# Reading a thin oxide through its Berreman peak

**Student:** I have an aluminium wiring film with anodic Al₂O₃ on it, and a free-standing piece of the same oxide with the same thickness. The readings were made up for this exercise and rounded as data are. I want the oxide's parameters.

| Reading | Value | Standard error |
|---|---|---|
| On metal, p light at 60°: peak of $1-R_p$ | 0.0136 | 0.0003 |
| Same spectrum: lower half-height wavenumber $\nu_-$ (cm⁻¹) | 862 | 2 |
| Same spectrum: upper half-height wavenumber $\nu_+$ (cm⁻¹) | 972 | 2 |
| Free film, normal incidence: peak of $1-T$ | 0.0165 | 0.0003 |
| Same spectrum: peak wavenumber $\nu_T$ (cm⁻¹) | 640 | 2 |
| Free film, p light at 60°, at 915 cm⁻¹: $1-T_p$ | 0.0040 | 0.0003 |

**Lecturer:** Keep the last row aside as a check. We take the errors as independent and the angle as error-free. The model is a uniform isotropic film of thickness $d$ and permittivity $\varepsilon$ with vacuum in front. Behind it is either vacuum or aluminium, treated as a perfect conductor. Fields vary as $e^{-i\omega t}$, so absorption means $\operatorname{Im}\varepsilon>0$.

**Student:** Same oxide, so the same peak in both spectra. Yet mine sit at different wavenumbers. Is one of them wrong?

## What each geometry absorbs

**Lecturer:** Neither has to be. Let $k_0=\omega/c$, let $\theta$ be the angle of incidence, and let $q=k_0\sqrt{\varepsilon-\sin^2\theta}$ be the normal wavevector in the film. Call the tangential fields $E$ and $H$, scaled so that a forward vacuum wave at this angle has $E=H$. A forward wave in the film then has $E=\xi H$, with

$$\xi_p=\frac{q}{\varepsilon k_0\cos\theta},\qquad \xi_s=\frac{k_0\cos\theta}{q}.$$

Adding forward and backward waves connects the front face to the back face:

$$E(0)=\cos(qd)\,E(d)-i\xi\sin(qd)\,H(d),$$
$$H(0)=-\frac{i}{\xi}\sin(qd)\,E(d)+\cos(qd)\,H(d).$$

In front, $E(0)=1+r$ and $H(0)=1-r$. Behind a free film, $E(d)=H(d)=t$. Adding the two equations gives

$$\frac1t=\cos(qd)-\frac i2\left(\xi+\frac1\xi\right)\sin(qd).$$

Now take $|qd|$, $|qd\,\xi|$ and $|qd/\xi|$ much smaller than 1 and keep first order in $d$. Then $1-T=d\operatorname{Im}(q\xi+q/\xi)$, which means

$$1-T_p=k_0d\left[\operatorname{Im}\varepsilon\,\cos\theta+\operatorname{Im}\!\left(-\frac1\varepsilon\right)\frac{\sin^2\theta}{\cos\theta}\right],\qquad 1-T_s=k_0d\,\frac{\operatorname{Im}\varepsilon}{\cos\theta}.$$

**Student:** And the metal just sends the light through twice, so I double that?

**Lecturer:** No. The metal changes the boundary condition to $E(d)=0$. Dividing the two equations gives

$$\frac{1+r}{1-r}=\zeta=-i\xi\tan(qd),\qquad 1-|r|^2=\frac{4\operatorname{Re}\zeta}{|1+\zeta|^2}.$$

To first order this is $4d\operatorname{Im}(q\xi)$. For s light $q\xi_s=k_0\cos\theta$ is real, so the first-order absorption vanishes. For p light

$$1-R_p=4k_0d\,\operatorname{Im}\!\left(-\frac1\varepsilon\right)\frac{\sin^2\theta}{\cos\theta}.$$

The term in $\operatorname{Im}\varepsilon$ is gone.

**Student:** I don't trust a factor of 4 that falls out of algebra.

**Lecturer:** Then count energy. At the conductor the incident and reflected tangential electric fields cancel, while the normal fields add to $2E_0\sin\theta$ just outside the film. The normal component of $D$ is continuous, so inside $E_z=2E_0\sin\theta/\varepsilon$. The loss per area is $\tfrac12\omega\varepsilon_0\operatorname{Im}\varepsilon\,|E_z|^2d$, where $\varepsilon_0$ is the vacuum permittivity. The incident power per area is $\tfrac12\varepsilon_0cE_0^2\cos\theta$. Their ratio contains $\operatorname{Im}\varepsilon/|\varepsilon|^2=\operatorname{Im}(-1/\varepsilon)$ and the 4, which is the square of the doubled normal field.

## Where the peaks lie

**Student:** So the metal spectrum peaks where $\varepsilon$ is small. But that is the longitudinal frequency, and longitudinal phonons don't couple to light.

**Lecturer:** That holds for plane transverse waves in an unbounded isotropic crystal. Here the incident p wave has a field component normal to the film, and that component drives the polarisation across it.

Let us take one lattice oscillator. I write all frequencies as wavenumbers $\nu=\omega/(2\pi c)$, including the damping $\Gamma$:

$$\varepsilon=\varepsilon_\infty\frac{\nu_L^2-\nu^2-i\Gamma\nu}{\nu_T^2-\nu^2-i\Gamma\nu},\qquad D=\nu_L^2-\nu_T^2>0.$$

Separating the imaginary parts gives

$$\nu\operatorname{Im}\!\left(-\frac1\varepsilon\right)=\frac{D}{\varepsilon_\infty\Gamma}\,\frac{1}{1+\left(\frac{\nu_L^2-\nu^2}{\Gamma\nu}\right)^2},$$

$$\nu\operatorname{Im}\varepsilon=\frac{\varepsilon_\infty D}{\Gamma}\,\frac{1}{1+\left(\frac{\nu_T^2-\nu^2}{\Gamma\nu}\right)^2}.$$

The metal-backed film peaks at $\nu_L$, and the free film at normal incidence peaks at $\nu_T$. With $k_0=2\pi\nu$, the peak depths are

$$A_m=\frac{8\pi dD}{\varepsilon_\infty\Gamma}\frac{\sin^2\theta}{\cos\theta},\qquad A_f=\frac{2\pi d\,\varepsilon_\infty D}{\Gamma}.$$

## Inferring the parameters

**Student:** Then I'll take $\nu_L$ as the midpoint of the half-heights.

**Lecturer:** Check that against the formula. Half height means $|\nu_L^2-\nu^2|=\Gamma\nu$, so

$$\nu_+^2-\Gamma\nu_+=\nu_L^2,\qquad \nu_-^2+\Gamma\nu_-=\nu_L^2.$$

Subtracting and dividing by $\nu_++\nu_-$ gives the width, and putting it back gives the centre:

$$\Gamma=\nu_+-\nu_-,\qquad \nu_L=\sqrt{\nu_+\nu_-}.$$

**Student:** So $\Gamma$ is 110.0 cm⁻¹ and $\nu_L$ is 915.3 cm⁻¹. The midpoint would have been 917.0 cm⁻¹. Does that matter?

**Lecturer:** We can decide. Since $\partial\nu_L/\partial\nu_\pm=\nu_\mp/(2\nu_L)$, the standard errors are

$$\sigma_\Gamma=\sqrt2\,\sigma_\nu,\qquad \sigma_L=\frac{\sigma_\nu}{2\nu_L}\sqrt{\nu_+^2+\nu_-^2}.$$

They come to 2.8 cm⁻¹ and 1.4 cm⁻¹. The midpoint is off by more than $\sigma_L$, so use the geometric mean.

**Student:** Now the thickness. The metal spectrum has a height, so why did I need a free film at all?

**Lecturer:** Look at what that spectrum contains: $\nu_L$, $\Gamma$ and the combination $dD/\varepsilon_\infty$. Double both $d$ and $\varepsilon_\infty$, keep the other parameters, and the first-order spectrum on metal stays the same.

**Student:** But the free film would notice, because there they multiply.

**Lecturer:** Its depth would rise fourfold. So divide the depths to remove $d$, and multiply them to remove $\varepsilon_\infty$:

$$\varepsilon_\infty=2\sin\theta\sqrt{\frac{A_f}{A_m\cos\theta}},\qquad d=\frac{\Gamma}{4\pi D\sin\theta}\sqrt{A_mA_f\cos\theta}.$$

**Student:** With $D=\nu_+\nu_--\nu_T^2$, I get $\varepsilon_\infty$ = 2.70 and $d$ = 2.50 nm.

## How the errors carry through

**Student:** Of the five readings I used, the two depths have the largest relative errors. Surely they dominate the error of $d$.

**Lecturer:** Work it out before you conclude that. For $\varepsilon_\infty$ the two depths are the whole story:

$$\left(\frac{\sigma_{\varepsilon_\infty}}{\varepsilon_\infty}\right)^2=\frac14\left[\left(\frac{\sigma_A}{A_m}\right)^2+\left(\frac{\sigma_A}{A_f}\right)^2\right].$$

For $d$, take the logarithm and differentiate with respect to the raw readings. Don't treat $\Gamma$ and $D$ as independent, because both contain $\nu_+$ and $\nu_-$:

$$\frac{\delta d}{d}=\left(\frac1\Gamma-\frac{\nu_-}{D}\right)\delta\nu_+-\left(\frac1\Gamma+\frac{\nu_+}{D}\right)\delta\nu_-+\frac{2\nu_T}{D}\delta\nu_T+\frac{\delta A_m}{2A_m}+\frac{\delta A_f}{2A_f}.$$

For independent errors, square each term with its standard error and add.

**Student:** The half-height readings contribute 2.7 % together, the two depths 1.4 %, and $\nu_T$ 0.60 %. So the wavenumbers win, although their own relative errors are smaller?

**Lecturer:** Yes. The width is a difference of two nearby readings, so their errors are compared with $\Gamma$, not with $\nu_\pm$. The lower reading weighs more than the upper one: a shift of $\nu_-$ changes $\Gamma$ and $D$ in opposite directions, and $d$ depends on $\Gamma/D$.

**Student:** Then what should I improve first?

**Lecturer:** The total relative error of $d$ is now 3.1 %. Halving the errors of both half-height readings brings it to 2.0 %. Halving the errors of both depths brings it to 2.8 %. The half-heights come first.

**Student:** What if the photometer scale is wrong, so that both depths are too large by the same factor?

**Lecturer:** Those errors are no longer independent. The factor cancels in $\varepsilon_\infty$ and passes in full to $d$, because $\sqrt{A_mA_f}$ grows by that factor. The half-height positions stay where they are.

## Two objections

**Student:** You dropped everything beyond first order in $d$. Perhaps that spoils the result more than my readings do.

**Lecturer:** Put the inferred parameters into the full expressions for $r$ and $t$ at the two peak wavenumbers. On metal they give a depth of 0.0135, against the reading 0.0136. For the free film they give 0.0163, against 0.0165. Each difference is below the standard error 0.0003.

**Student:** Five readings and five parameters. Of course it fits.

**Lecturer:** That is why we kept the last row. At 915 cm⁻¹ the formula for $1-T_p$, with both of its terms, predicts 0.00383. The reading is 0.0040, and the difference is below its standard error. This reading took no part in the inference.

**Student:** Then my result, within the model, is:

| Parameter | Inferred value | Standard error |
|---|---|---|
| $\nu_L$ (cm⁻¹) | 915.3 | 1.4 |
| $\nu_T$ (cm⁻¹) | 640 | 2 |
| $\Gamma$ (cm⁻¹) | 110.0 | 2.8 |
| $\varepsilon_\infty$ | 2.70 | 0.04 |
| $d$ (nm) | 2.50 | 0.08 |

**Lecturer:** And your first question is settled: the two peaks differ because the free film at normal incidence absorbs through $\operatorname{Im}\varepsilon$, and the film on metal through $\operatorname{Im}(-1/\varepsilon)$.

The absorbed fraction, $1-R_p$ on metal and $1-T$ for the free film, is plotted against wavenumber from the first-order formulas, with your inferred $\nu_L$, $\nu_T$, $\Gamma$, $\varepsilon_\infty$ and $d$ = 2.50 nm held fixed. The film on metal peaks only at $\nu_L$, and the free film at normal incidence only at $\nu_T$. Tilt the free film to 60° in p light, and both peaks appear in one spectrum.

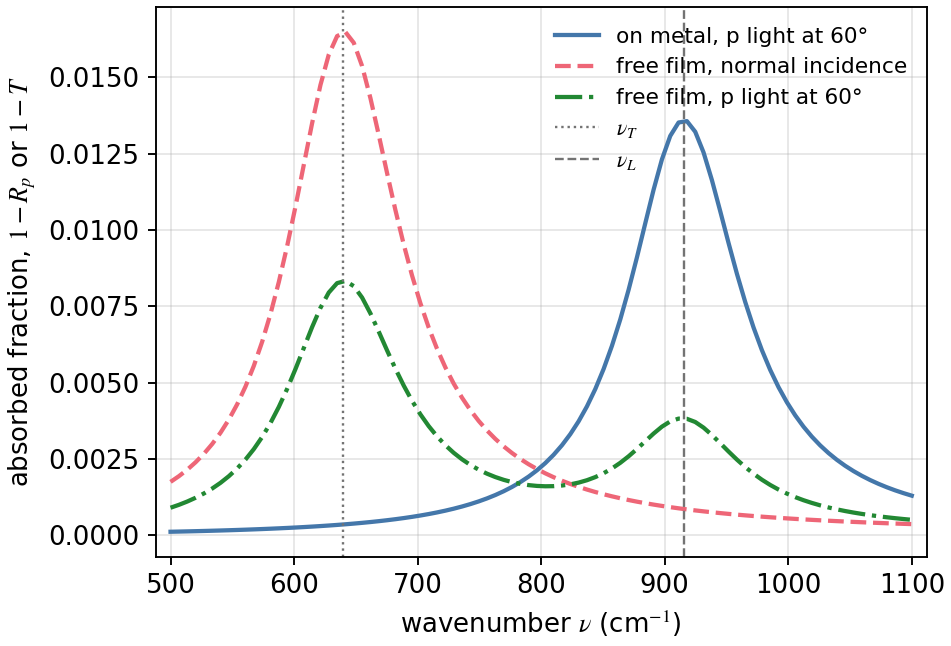

